\section*{Fluorine atoms on the way to a buried interface}

F atoms enter a solid layer at its top surface and diffuse in it. Some atoms are lost inside the layer, and others reach the untouched SiO$_2$ underneath and convert some of it. This guide derives the thickness $x$ of converted oxide as a function of time $t$. It treats first a converted layer that is open to the gas, and then one that lies under a fluorocarbon film. At each stop, write down your prediction before you read on.

\subsection*{Premises}

\begin{enumerate}
\item Transport is one-dimensional. The depth $z$ runs from $0$ at the top of the converted layer to $x$ at the buried interface. The flux $J$ counts as positive when it points downward, and it obeys Fick's law $J=-D\,dC/dz$ with constant $D$. Here $C$ is the number of free F atoms per volume.
\item The gas holds the concentration just inside the top surface at the constant value $C_0$.
\item Inside the layer, F atoms are lost at the rate $k_rC$ per volume. The loss leaves the thickness, $D$ and $k_r$ unchanged.
\item An F atom that reaches the buried interface reacts at once, so $C(x)=0$.
\item Converting a unit volume of oxide takes $N$ F atoms. The converted oxide keeps its volume and stays in place.
\item At each instant the concentration has the steady profile that belongs to the current thickness. At $t=0$ the thickness is $x=0$.
\end{enumerate}

\subsection*{Step 1: balance the atoms in a thin slice}

Take a slice between $z$ and $z+dz$. Per unit area, $J(z)$ enters from above, $J(z+dz)$ leaves below, and $k_rC\,dz$ is lost inside. In a steady profile these balance, which gives
\begin{equation}
-\frac{dJ}{dz}=k_rC .
\end{equation}
Inserting Fick's law turns this into
\begin{equation}
\frac{d^2C}{dz^2}=\frac{C}{\ell^2},\qquad \ell=\sqrt{\frac{D}{k_r}} .
\label{eq:ode}
\end{equation}
The length $\ell$ is the one length that can be formed from $D$ and $k_r$.

\textbf{Stop and predict.} Without loss, the profile is a straight line from $C_0$ down to zero. Does loss bend it above that line or below it?

\textbf{Answer.} Below. Where $C$ is positive, equation (\ref{eq:ode}) makes the second derivative positive. The profile is therefore convex, and a convex curve lies below the chord that joins its ends.

\subsection*{Step 2: solve for the profile}

Equation (\ref{eq:ode}) is linear and of second order, so two independent solutions span all of them. It helps to measure distance from the buried interface, where the concentration vanishes:
\begin{equation}
C(z)=A\sinh\frac{x-z}{\ell}+B\cosh\frac{x-z}{\ell} .
\end{equation}
At $z=x$ the first term is zero and the second equals $B$, so premise 4 gives $B=0$. At $z=0$, premise 2 gives $A=C_0/\sinh(x/\ell)$. Hence
\begin{equation}
C(z)=C_0\,\frac{\sinh[(x-z)/\ell]}{\sinh(x/\ell)} .
\label{eq:profile}
\end{equation}

\subsection*{Step 3: find the flux that arrives}

Differentiating (\ref{eq:profile}) and multiplying by $-D$ gives the flux at any depth:
\begin{equation}
J(z)=\frac{DC_0}{\ell}\,\frac{\cosh[(x-z)/\ell]}{\sinh(x/\ell)} .
\end{equation}
At the buried interface the numerator is $\cosh 0=1$, so the arriving flux is
\begin{equation}
J_x=\frac{DC_0}{\ell\sinh(x/\ell)} .
\label{eq:flux}
\end{equation}

\textbf{Stop and predict.} When the layer is exactly one length $\ell$ thick, what fraction of the net inflow at the top reaches the oxide?

\textbf{Answer.} The net inflow is $J(0)=J_x\cosh(x/\ell)$. The arriving fraction is therefore $1/\cosh(x/\ell)$, which equals 0.648 at $x=\ell$. More than half of the net inflow still arrives there.

\subsection*{Step 4: let the interface move}

In a time $dt$ the interface advances by $dx$ and consumes $N\,dx$ atoms per unit area. These are the atoms that arrive:
\begin{equation}
N\frac{dx}{dt}=\frac{DC_0}{\ell\sinh(x/\ell)} .
\label{eq:rate}
\end{equation}

\textbf{Stop and predict.} Which function of $x$ appears once the variables are separated and integrated from zero thickness?

\textbf{Answer.} Separation puts $\sinh(x/\ell)$ on the thickness side, and its integral is a hyperbolic cosine minus its value at zero:
\begin{equation}
N\ell\int_0^x\sinh\frac{x'}{\ell}\,dx'
=N\ell^2\left(\cosh\frac{x}{\ell}-1\right)=DC_0t .
\end{equation}
The growth law of the uncovered layer is therefore
\begin{equation}
\cosh\frac{x}{\ell}-1=\frac{DC_0t}{N\ell^2} .
\label{eq:law}
\end{equation}
Both sides are pure numbers. Abbreviate them by $u=x/\ell$ and $\tau=DC_0t/(N\ell^2)$. The identity $\cosh u-1=2\sinh^2(u/2)$ then gives a second form of the law,
\begin{equation}
\sqrt{2\tau}=2\sinh\frac{u}{2} ,
\label{eq:half}
\end{equation}
which makes the two limits easy to read.

\subsection*{Step 5: locate the change of regime}

For $u\to0$, $2\sinh(u/2)$ tends to $u$. Equation (\ref{eq:half}) becomes $u=\sqrt{2\tau}$, which is parabolic growth:
\begin{equation}
x^2=\frac{2DC_0t}{N} .
\label{eq:par}
\end{equation}
The loss rate has dropped out. For large $u$, write $2\sinh(u/2)=e^{u/2}(1-e^{-u})$ and take twice the logarithm of (\ref{eq:half}):
\begin{equation}
\ln(2\tau)=u+2\ln\left(1-e^{-u}\right) .
\label{eq:log}
\end{equation}
The last term tends to zero, which leaves logarithmic growth:
\begin{equation}
x=\ell\ln\frac{2DC_0t}{N\ell^2} .
\end{equation}
In this regime, each doubling of the time adds the same thickness, $\ell\ln2$.

\textbf{Stop and predict.} Has the parabola already failed badly at $x=\ell$?

\textbf{Answer.} No. At the moment when the true thickness is $\ell$, the parabola gives $2\ell\sinh(1/2)$, which is too large by 4.2 per cent. The local growth exponent tells the same story. Since $\tau=\cosh u-1$,
\begin{equation}
\frac{d\ln x}{d\ln t}=\frac{\tau}{u}\,\frac{du}{d\tau}
=\frac{\cosh u-1}{u\sinh u}=\frac{\tanh(u/2)}{u} .
\end{equation}
It starts at $1/2$ and is 0.462 at $x=\ell$.

A definite crossover point follows from asking where the two limiting laws miss by the same amount. The parabola lies above the true curve by $2\sinh(u/2)-u$. By (\ref{eq:log}), the logarithm lies below it by $u-2\ln[2\sinh(u/2)]$. The two errors are equal when
\begin{equation}
f(u)=2\sinh\frac u2+2\ln\left(2\sinh\frac u2\right)-2u=0 .
\end{equation}
The derivative is $f'(u)=\cosh(u/2)+\coth(u/2)-2$. For $u>0$ both hyperbolic functions exceed 1, so $f$ rises steadily. It starts from $-\infty$ and ends at $+\infty$, so it has one zero, at $u=$ 1.93. The crossover by this measure lies at 1.93 times $\ell$. Below that thickness the parabola is the closer of the two laws, and above it the logarithm is.

\subsection*{Step 6: put the fluorocarbon film on top}

Now cover the oxide with a fluorocarbon film of fixed thickness $h$. In the film, F atoms have the diffusion coefficient $D_f$ and the first-order loss rate $k_f$, so the film has its own length $\ell_f=\sqrt{D_f/k_f}$. The value $C_0$ now applies just inside the top of the film. Three premises are added: $h$, $D_f$ and $k_f$ stay constant, and both the concentration and the flux are continuous where the film meets the converted oxide. The clock starts with $x=0$ and with the steady profile already established in the film.

\textbf{Stop and predict.} With the film in place, does growth still start out parabolic?

Keep your answer in mind while the flux is worked out from the bottom up. Let $J_x$ again be the flux that reaches the buried interface. Steps 2 and 3 hold inside the converted layer with an unknown concentration $C_m$ at its top in place of $C_0$. They give the concentration and the flux at that top as
\begin{equation}
C_m=\frac{\ell J_x}{D}\sinh u,\qquad J_m=J_x\cosh u .
\end{equation}
In the film, let $y$ be the height above its lower face. The downward flux is then $+D_f\,dC/dy$. The solution with value $C_m$ and downward flux $J_m$ at $y=0$ is
\begin{equation}
C(y)=C_m\cosh\frac{y}{\ell_f}+\frac{\ell_fJ_m}{D_f}\sinh\frac{y}{\ell_f} .
\label{eq:film}
\end{equation}
Setting $C(h)=C_0$ and writing $a=h/\ell_f$ yields
\begin{equation}
J_x=\frac{C_0}{\dfrac{\ell}{D}\cosh a\,\sinh u+\dfrac{\ell_f}{D_f}\sinh a\,\cosh u} .
\label{eq:two}
\end{equation}
For $h=0$ this is (\ref{eq:flux}) again. Insert (\ref{eq:two}) into $N\,dx/dt=J_x$, use $dx=\ell\,du$, and integrate from $u=0$:
\begin{equation}
\frac{\ell^2}{D}\cosh a\,(\cosh u-1)+\frac{\ell\,\ell_f}{D_f}\sinh a\,\sinh u=\frac{C_0t}{N} .
\end{equation}
Division by the factor in front of the first bracket leaves two dimensionless parameters:
\begin{equation}
\cosh u-1+\beta\sinh u=\theta,\qquad
\beta=\frac{D\,\ell_f}{D_f\,\ell}\tanh a,\qquad
\theta=\frac{DC_0t}{N\ell^2\cosh a} .
\label{eq:cover}
\end{equation}

\textbf{Answer.} Growth starts out linear. For small $u$ the term $\beta u$ exceeds $u^2/2$, so $u=\theta/\beta$ to leading order. The film sets the supply at first: as $u\to0$ the denominator of (\ref{eq:two}) tends to the constant $(\ell_f/D_f)\sinh a$.

To solve for the thickness, put $w=e^u$ in (\ref{eq:cover}) and multiply by $2w$:
\begin{equation}
(1+\beta)w^2-2(1+\theta)w+(1-\beta)=0 .
\end{equation}
The product of the two roots is $(1-\beta)/(1+\beta)$, which is smaller than 1, so they cannot both be 1 or more. A thickness $x\ge0$ requires $w\ge1$, which selects the larger root:
\begin{equation}
x=\ell\ln\frac{1+\theta+\sqrt{(1+\theta)^2-1+\beta^2}}{1+\beta} .
\label{eq:x}
\end{equation}
At long times this tends to $\ell\ln[2\theta/(1+\beta)]$. The uncovered layer tends to $\ell\ln(2\tau)$, and $\tau=\theta\cosh a$. The thickness that the film costs therefore tends to a constant,
\begin{equation}
\Delta x_\infty=\ell\ln\left[(1+\beta)\cosh a\right] .
\label{eq:cost}
\end{equation}

\subsection*{Step 7: check the steady profile against the atom count}

The steady profile leaves out any change in the number of free F atoms stored in the solid. This number can be bounded. By (\ref{eq:film}) the concentration in the film rises with height, and in the converted layer it does so too. It therefore lies between $0$ and $C_0$ everywhere, and the stored number per area lies between $0$ and $C_0(h+x)$. Its change since $t=0$ cannot exceed that upper value. Compared with the $Nx$ atoms consumed at the interface, the omitted amount is at most the fraction
\begin{equation}
\epsilon=\frac{C_0}{N}\left(1+\frac hx\right) .
\label{eq:eps}
\end{equation}

\subsection*{Numerical illustration: F atoms through a fluorocarbon film on SiO$_2$}

Consider a model film of thickness $h=$ 2 nm on SiO$_2$, exposed to F atoms for $t=$ 10 s. All transport and reaction parameters are assumed values, so the results belong to the model:
\begin{itemize}
\item converted oxide: assumed $D=$ 10⁻¹² cm$^2$/s and $k_r=$ 100 s$^{-1}$;
\item fluorocarbon film: assumed $D_f=$ 4 × 10⁻¹² cm$^2$/s and $k_f=$ 100 s$^{-1}$;
\item supply and demand: assumed $C_0=$ 10²⁰ cm$^{-3}$ and $N=$ 4 × 10²² cm$^{-3}$.
\end{itemize}

The two lengths are $\ell=$ 1 nm and $\ell_f=$ 2 nm, so $a=$ 1. Equation (\ref{eq:cover}) gives $\beta=$ 0.381 and $\theta=$ 1.62.

\textbf{Stop and predict.} Which change would deepen the conversion more in the same time: taking the film away, or switching off the losses in both layers?

The actual case comes from (\ref{eq:x}): $x=$ 1.30 nm.

Without the film, (\ref{eq:law}) gives 1.92 nm.

Without losses, $\ell$ and $\ell_f$ grow without bound, and the denominator of (\ref{eq:two}) tends to $x/D+h/D_f$. Integration then gives
\begin{equation}
\frac{x^2}{2D}+\frac{hx}{D_f}=\frac{C_0t}{N},
\end{equation}
and the positive root is
\begin{equation}
x=-\frac{Dh}{D_f}+\sqrt{\left(\frac{Dh}{D_f}\right)^2+\frac{2DC_0t}{N}} ,
\end{equation}
which is 1.79 nm.

\textbf{Answer.} For these parameters, taking the film away gains more. The film costs 0.624 nm at this time, and by (\ref{eq:cost}) the cost tends to 0.756 nm at long times. The bound (\ref{eq:eps}) on the omitted stored atoms is 0.63 per cent of the atoms consumed at the interface. The model thus predicts a converted oxide layer 1.30 nm thick under the fluorocarbon film.

The exposure time $t$ is varied on a logarithmic axis for the three cases, with the assumed transport and reaction parameters held at the values above and $h=$ 2 nm wherever the film is present. At late times the two curves with losses become nearly straight and parallel, separated by the almost constant thickness that the film costs. The curve without losses keeps steepening and overtakes the uncovered layer soon after the marked 10 s, so the answer to the last prediction depends on the exposure time.

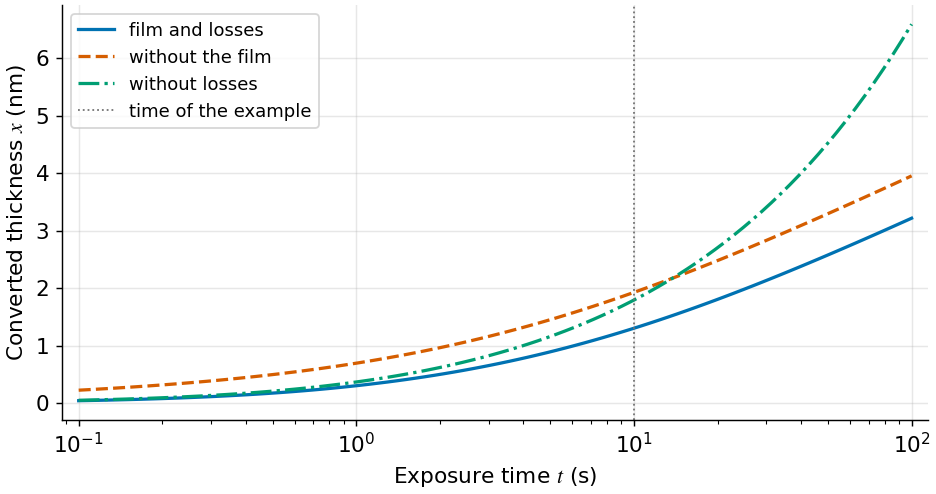

